# Fano factor of silicon: the assumption that all phonons cost the same energy

An absorbed X-ray photon of energy $E_0$ creates $N$ electron–hole pairs. The Fano factor $F$ is defined by $\operatorname{Var}N=F\bar N$, where a bar denotes a mean over many photons of the same energy. Sharing the energy between pairs and phonons gives

$$F_0=\frac{E_x}{E_i}\left(\frac{w}{E_i}-1\right),\qquad w=\frac{E_0}{\bar N},$$

where $E_i$ is the energy cost of one ionisation, $E_x$ that of one phonon, and $w$ the mean energy per pair. This page drops the assumption that every phonon has the same energy $E_x$.

## Premises

1. The whole energy $E_0$ stays in the silicon and ends up in ionisations or phonons.
2. Each ionisation costs the same energy $E_i$.
3. The total number $M$ of phonons is Poisson-distributed, so $\operatorname{Var}M=\bar M$. Its mean is fixed for a given $E_0$.
4. Each phonon costs the same energy $E_x$.

The pair number follows from the energy balance and is treated as a continuous variable. Premises 1 to 3 are kept throughout; premise 4 is the one under study.

## Where the assumption enters

Let $Q$ be the total energy given to phonons. The balance reads

$$E_0=E_iN+Q .$$

Since $E_0$ and $E_i$ are fixed, a surplus in $Q$ is a deficit in $E_iN$, and

$$\operatorname{Var}N=\frac{\operatorname{Var}Q}{E_i^2}. \tag{1}$$

Nothing has yet been said about individual phonon energies. Premise 4 enters in the next step, where $Q=E_xM$ turns the variance of an energy into the variance of a count:

$$\operatorname{Var}Q=E_x^2\operatorname{Var}M=E_x^2\bar M .$$

The mean balance gives $\bar M=\bar N(w-E_i)/E_x$. Inserting this in (1) and dividing by $\bar N$ yields $F_0$.

## The correction

Now let each phonon energy $\varepsilon$ be drawn independently from one distribution with mean $\bar\varepsilon$ and variance $\sigma^2$, independent of $M$ as well. For a given $M$, the energy $Q$ has mean $M\bar\varepsilon$ and variance $M\sigma^2$. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\operatorname{Var}Q=\bar M\sigma^2+\bar\varepsilon^{\,2}\operatorname{Var}M=\bar M\left(\sigma^2+\bar\varepsilon^{\,2}\right). \tag{2}$$

The second term is the old result with $E_x=\bar\varepsilon$. The first is new: two photons that lead to equally many phonons can still lose different energies to them, because the mix of phonons differs.

The mean balance is now $\bar M=\bar N(w-E_i)/\bar\varepsilon$. With (1) and (2),

$$F=\frac{\bar\varepsilon}{E_i}\left(\frac{w}{E_i}-1\right)\left(1+\delta^2\right),\qquad \delta=\frac{\sigma}{\bar\varepsilon}. \tag{3}$$

At fixed $w$, $E_i$ and $\bar\varepsilon$, the relative correction to $F_0$ is $\delta^2$. It is positive for any spread in energy. Under premises 1 to 3 and the stated independence, (3) holds for any size of $\delta$, and no higher moment of the phonon energies enters.

## Size in silicon

Take a photon of 6 keV absorbed in silicon at 300 K. The model uses these inputs:

- $E_i$ is set equal to the band gap, 1.12 eV (compiled value, Wing 2021).
- The mean energy per pair is assumed to be $w=$ 3.6 eV.
- Optical phonons all have the energy $\varepsilon_O=hc\tilde\nu$ of the transverse-optical mode. Its wavenumber $\tilde\nu=$ 517 cm⁻¹ (compiled value, Ioffe Institute) gives $\varepsilon_O=$ 64.1 meV.
- Acoustic phonons all have an assumed energy $\varepsilon_A=$ 20 meV.
- A phonon is optical with an assumed probability $f=$ 0.5.

For two energies,

$$\bar\varepsilon=f\varepsilon_O+(1-f)\varepsilon_A,\qquad \sigma^2=f(1-f)(\varepsilon_O-\varepsilon_A)^2 .$$

This gives $\bar\varepsilon=$ 42.0 meV, $\sigma=$ 22.0 meV and $\delta^2=$ 0.275. The Fano factor of the model therefore rises by 27.5 %.

The signal can be expressed as an energy $wN$. Its root-mean-square (rms) spread is $w\sqrt{F\bar N}=\sqrt{FwE_0}$.

| Quantity | All phonons at $\bar\varepsilon$ | Two phonon energies |
|---|---:|---:|
| Mean pair number $\bar N$ | 1670 | 1670 |
| Mean phonon number $\bar M$ | 9.83 × 10⁴ | 9.83 × 10⁴ |
| Fano factor | 0.0831 | 0.106 |
| rms spread of $N$ | 11.8 | 13.3 |
| rms spread of $wN$ (eV) | 42.4 | 47.8 |

The means agree because $w$ and $\bar\varepsilon$ are the same in both columns. The rms spreads grow by the factor $\sqrt{1+\delta^2}=$ 1.13, a rise of 12.9 %.

The Poisson law also admits values $Q>E_0$, for which the balance would give a negative $N$. Such an event requires a deviation of more than $\bar N$ from the mean. By Chebyshev's inequality its probability is at most $\operatorname{Var}N/\bar N^2=F/\bar N$, which is 6.4 × 10⁻⁵ here.

## How far the assumed mix matters

The value of $f$ was assumed, but the correction can be bounded without it. Let all phonon energies lie between $\varepsilon_A$ and $\varepsilon_O$, with any distribution in between. Then $(\varepsilon_O-\varepsilon)(\varepsilon-\varepsilon_A)\ge0$ for each phonon. Averaging and dividing by $\bar\varepsilon^{\,2}$ gives

$$1+\delta^2=\frac{\overline{\varepsilon^2}}{\bar\varepsilon^{\,2}}\le\frac{\varepsilon_A+\varepsilon_O}{\bar\varepsilon}-\frac{\varepsilon_A\varepsilon_O}{\bar\varepsilon^{\,2}} .$$

The right-hand side is a downward parabola in $1/\bar\varepsilon$. Its maximum lies at $\bar\varepsilon=2\varepsilon_A\varepsilon_O/(\varepsilon_A+\varepsilon_O)$, so

$$\delta^2\le\frac{(\varepsilon_O-\varepsilon_A)^2}{4\varepsilon_A\varepsilon_O}. \tag{4}$$

The bound is reached by the two-energy mix with $f=\varepsilon_A/(\varepsilon_A+\varepsilon_O)$. With the energies above, this fraction is 0.238 and the largest possible correction is 37.9 %. This limit still depends on the assumed $\varepsilon_A$.

The probability $f$ that a phonon is optical runs from 0 to 1 in the figure, which shows the correction $\delta^2$ of the two-energy mix for $\varepsilon_A=$ 15, 20 and 25 meV, with $\varepsilon_O$ fixed at 64.1 meV. The correction vanishes at both ends, where all phonons have the same energy, and peaks where acoustic phonons are in the majority. A lower $\varepsilon_A$ raises the peak and moves it to smaller $f$.

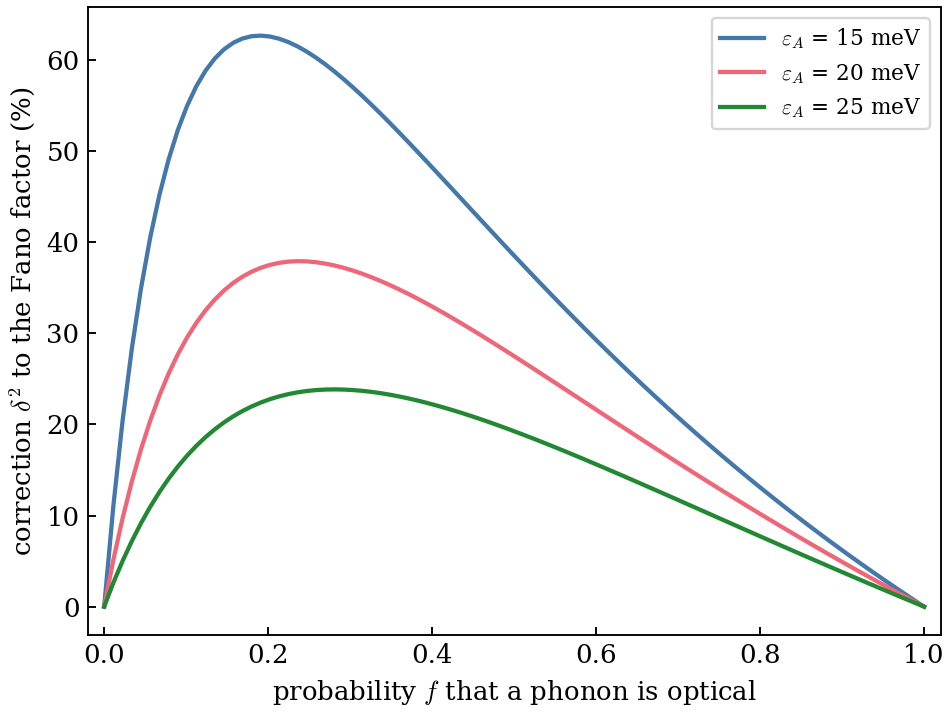

## Which phonon energy to insert

Equation (3) takes the form of the single-energy formula if $E_x$ is replaced by

$$\varepsilon_{\text{eff}}=\frac{\overline{\varepsilon^2}}{\bar\varepsilon}=\bar\varepsilon\,(1+\delta^2).$$

This is the mean phonon energy when each phonon is weighted by the energy it carries. In the model it is 53.6 meV, between the plain mean and the optical energy. Inserting $\bar\varepsilon$ gives too small a Fano factor, 0.0831 in place of 0.106; inserting $\varepsilon_O$ gives too large a one, 0.127.

The replacement applies to the variance. The mean number of phonons still follows from the plain mean, $\bar M=\bar N(w-E_i)/\bar\varepsilon$.